Stationary size distribution of anode balls in a fed basket

A basket holds metal balls that dissolve as the anode of a plating cell, and fresh balls of one size replace the dissolved metal. The derivation below gives the stationary distribution of radii, the surface area per volume of metal, and the state that a fixed cell current selects.

1. Premises and conventions

(a) Every ball is a sphere and stays one. Its radius is r, and a fresh ball has the radius R. No ball in the initial fill is larger than R.

(b) At any moment all surfaces recede along their normals at the same speed v > 0, so dr/dt = −v for every ball. The speed may change with time but does not depend on r. The whole surface of each ball takes part.

(c) A ball leaves the population when r reaches 0. None breaks, merges or drops out earlier.

(d) Fresh balls enter at the rate Φ, a number per time. The feed is treated as continuous, except in Section 5, where balls enter one by one.

The number of balls with radii between r and r + dr is n(r,t) dr. The total number is N, the total area A and the total metal volume V. The volume V counts solid metal without the gaps between balls. A fresh ball has the area a₀ = 4πR² and the volume v₀ = 4πR³/3.

It is useful to measure progress by the recession depth s, defined by ds = v dt and s = 0 at the start. Every ball loses the radius ds while the depth advances by ds. The feed per unit of recession depth is

f = Φ/v. (1)

2. Number balance and stationary solution

Take two fixed radii r₁ < r₂ between 0 and R. Balls shrink into this interval through r₂ at the rate v n(r₂,t) and shrink out of it through r₁ at the rate v n(r₁,t). No balls are created or lost inside, so

d/dt ∫ n dr = v n(r₂,t) − v n(r₁,t), (2)

with the integral taken from r₁ to r₂. The right side is the integral of v ∂n/∂r over the same interval, because v does not depend on r. The interval is arbitrary, and therefore

∂n/∂t = v ∂n/∂r. (3)

At the upper end, the flux of balls leaving the fresh size equals the feed:

v n(R,t) = Φ. (4)

In a stationary state with constant v and Φ, the left side of (3) vanishes. Then ∂n/∂r = 0, and (4) fixes the constant:

n(r) = Φ/v = f for 0 < r < R. (5)

The radii are uniformly distributed from 0 to R. The total number is N = fR = ΦR/v, which is the feed rate times the lifetime R/v of a ball. The probability density of the radius is n/N = 1/R.

The equal recession speed is what makes the density flat. If the speed were a function v(r), the stationary flux v(r) n(r) = Φ would give a density inversely proportional to v(r).

3. How the uniform distribution is reached

Equation (5) also follows from counting, which shows when it applies. Once s ≥ R, every ball of the initial fill has disappeared. A ball that then has the radius r has lost R − r since it was fed, so it entered at the recession depth s − (R − r). Balls with radii in an interval of width dr entered during an equal interval of recession depth. Hence

n(r,s) = f(s − R + r) for s ≥ R. (6)

If f has been constant from the start, the distribution is uniform as soon as s = R, whatever the initial fill was. The speed v may vary on the way, provided that Φ varies in proportion to it.

4. Mean area, mean volume and area per metal volume

For any power k ≥ 0 the uniform density gives

⟨rᵏ⟩ = (1/R) ∫ rᵏ dr = Rᵏ/(k + 1), (7)

with the integral taken from 0 to R. The cases k = 2 and k = 3 give the mean area and the mean volume of a ball:

⟨4πr²⟩ = 4πR²/3 = a₀/3, (8)

⟨4πr³/3⟩ = πR³/3 = v₀/4. (9)

The totals are A = N a₀/3 and V = N v₀/4. Their ratio is

A/V = (4/3)(a₀/v₀) = (4/3)(3/R) = 4/R. (10)

A fill of fresh balls has A/V = 3/R. At equal metal volume the stationary population thus has 4/3 of the area of the fresh fill and four times as many balls.

The ratio in (10) is total area over total volume. It differs from the number average of the single-ball ratio 3/r, whose integral diverges logarithmically at r = 0. The correct weight for 3/r is the share of metal volume at each radius, which has the density 4r³/R⁴. With the integral taken from 0 to R,

∫ (3/r)(4r³/R⁴) dr = 4/R. (11)

Nor may the population be replaced by equal balls of the mean radius R/2, for which the ratio would be 6/R. Equal balls that reproduce (10) have the radius 3R/4.

The cumulative shares follow by integrating up to a radius xR with 0 ≤ x ≤ 1. Balls smaller than xR make up the fraction x of the number, x³ of the area and x⁴ of the metal volume. For x = 1/2 these fractions are 1/2, 1/8 and 1/16.

The radius limit x, in units of R, runs from 0 to 1 in the plot of these three shares for the stationary population, and the curves hold for any fresh radius R. The number share grows in proportion to x, while the area and volume shares stay low at small x and rise steeply towards x = 1. The smaller half of the balls therefore contributes little area and still less metal.

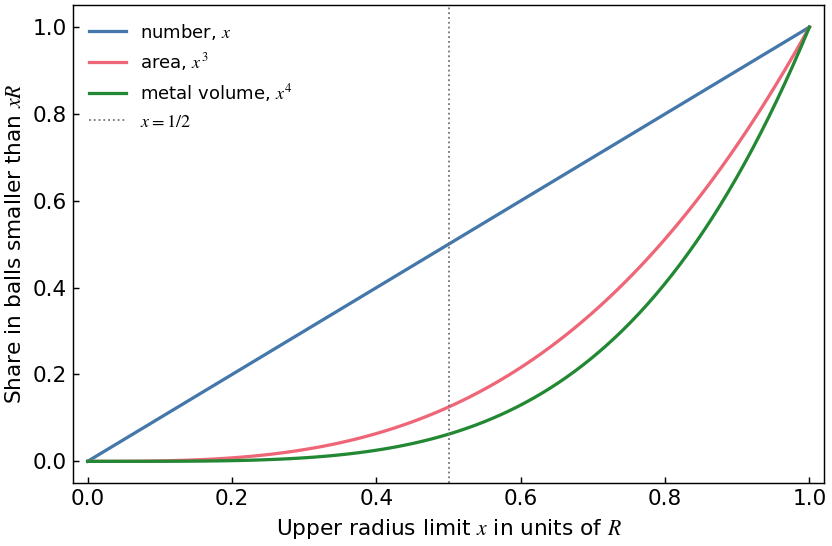

5. Feeding one ball at a time

Suppose that single balls enter at equal steps δ of recession depth, and that all initial balls have gone. When the depth has advanced by θ since the last feeding, with 0 ≤ θ < δ, the radii present are the positive members of the sequence R − θ − jδ, with j = 0, 1, 2 and so on. Let g(r) be any integrable property of a ball, set to zero for r ≤ 0. The average of its total over one feeding step is

(1/δ) ∫ Σ g(R − θ − jδ) dθ = (1/δ) ∫ g(r) dr. (12)

The integral over θ runs from 0 to δ, the sum runs over j, and the integral over r runs from 0 to R. The equality holds because the successive terms cover adjoining intervals of radius, which together fill the range from 0 to R once.

The right side is the total for a continuous uniform density f = 1/δ. With g equal to the area and then to the volume of a ball, the step-averaged area divided by the step-averaged volume is again 4/R. The averages are taken over recession depth, and they coincide with time averages if v is constant during the step.

6. The state selected by a fixed current

The feed is now continuous again, and two premises are added. The cell current I is constant, and all of it dissolves metal. Each dissolved atom delivers z electrons, and the metal contains ν atoms per volume. Dissolving a unit volume therefore passes the charge

q = zeν, (13)

where e is the elementary charge. The volume dissolved per time is vA, so

I = qvA. (14)

The metal volume changes by feeding and dissolution:

dV/dt = Φv₀ − vA = Φv₀ − I/q. (15)

It stays constant if the feed is

Φ = I/(qv₀). (16)

This balance fixes the feed rate but leaves the size distribution open. To find the distribution, insert v = I/(qA) and (16) into (1):

f(s) = A(s)/v₀. (17)

The area has two parts. A ball fed at the depth s − u, with 0 ≤ u < R, now has the radius R − u. An initial ball of radius rᵢ has the radius rᵢ − s as long as s < rᵢ. Equation (17) becomes

f(s) = h(s) + ∫ p(u) f(s − u) du, (18)

where u runs from 0 to the smaller of s and R, and

p(u) = 4π(R − u)²/v₀ = 3(R − u)²/R³ for 0 ≤ u ≤ R, (19)

h(s) = (4π/v₀) Σ (rᵢ − s)², summed over initial balls with rᵢ > s. (20)

The function p is non-negative and its integral from 0 to R is 1, so it is a probability density. Its mean, with the same limits, is

∫ u p(u) du = R/4. (21)

The function h is bounded, does not increase with s, and vanishes for s ≥ R. Each initial ball contributes (4π/v₀)(rᵢ³/3) to the integral of h over all s ≥ 0, which is its own initial volume divided by v₀. Since V is constant, the sum is

∫ h(s) ds = V/v₀. (22)

Equation (18) is a renewal equation. The key renewal theorem applies when p is a probability density on the positive axis with a finite mean and h is non-negative, non-increasing and integrable. These conditions are met. The theorem states that f tends to the integral of h divided by the mean of p:

f → (V/v₀)/(R/4) = (4/R)(V/v₀) as s → ∞. (23)

The limit is also approached in time. With bounded p and h, the solution f is bounded on every finite range of s, and since it converges it is bounded throughout. By (17) the area is then bounded, and by (14) the speed v stays above a positive value. The recession depth therefore grows without limit.

By (6), n(r,s) tends to the same constant at every radius between 0 and R. A basket run at constant current and balanced feed thus approaches the uniform distribution from any initial fill that meets premise (a). Its stationary values are

N = 4(V/v₀), A = 4(V/R), v = IR/(4qV), R/v = 4qV/I. (24)

The last expression is the lifetime of a ball. It is four times qV/I, the time in which the current dissolves a metal volume equal to the stock.

7. Numerical illustration

Consider a compact wafer-plating anode chamber fed with copper shot of 10 mm diameter, so that R = 5 mm. The basket holds V = 500 cm³ of solid metal, and the cell current is I = 10 A. For the charge balance the shot is represented by a model metal with an assumed atomic density ν = 8.5 × 10²² cm⁻³ and an assumed number z = 2 of electrons per dissolved atom. Equation (13) then gives q = 2.72 × 10⁴ C/cm³. The feed rate, recession speed and lifetime below are results of this model metal. The ball numbers, areas and current densities follow from the geometry and the current.

The two fills compared here contain the same metal volume:

Fresh fill: N = V/v₀ = 955; A = 3(V/R) = 3000 cm²; I/A = 3.33 mA/cm².

Stationary fill: N = 4(V/v₀) = 3820; A = 4(V/R) = 4000 cm²; I/A = 2.50 mA/cm².

The mean anodic current density in the stationary fill is 3/4 of that in the fresh fill. The stationary recession speed is v = 0.918 nm/s, and a ball lasts R/v = 63.0 days. Equation (16) requires a feed of 60.6 balls per day. Multiplying this feed by the lifetime returns the stationary number of balls. Half of these balls have diameters below 5 mm, and together they carry 1/8 of the anode area and 1/16 of the metal.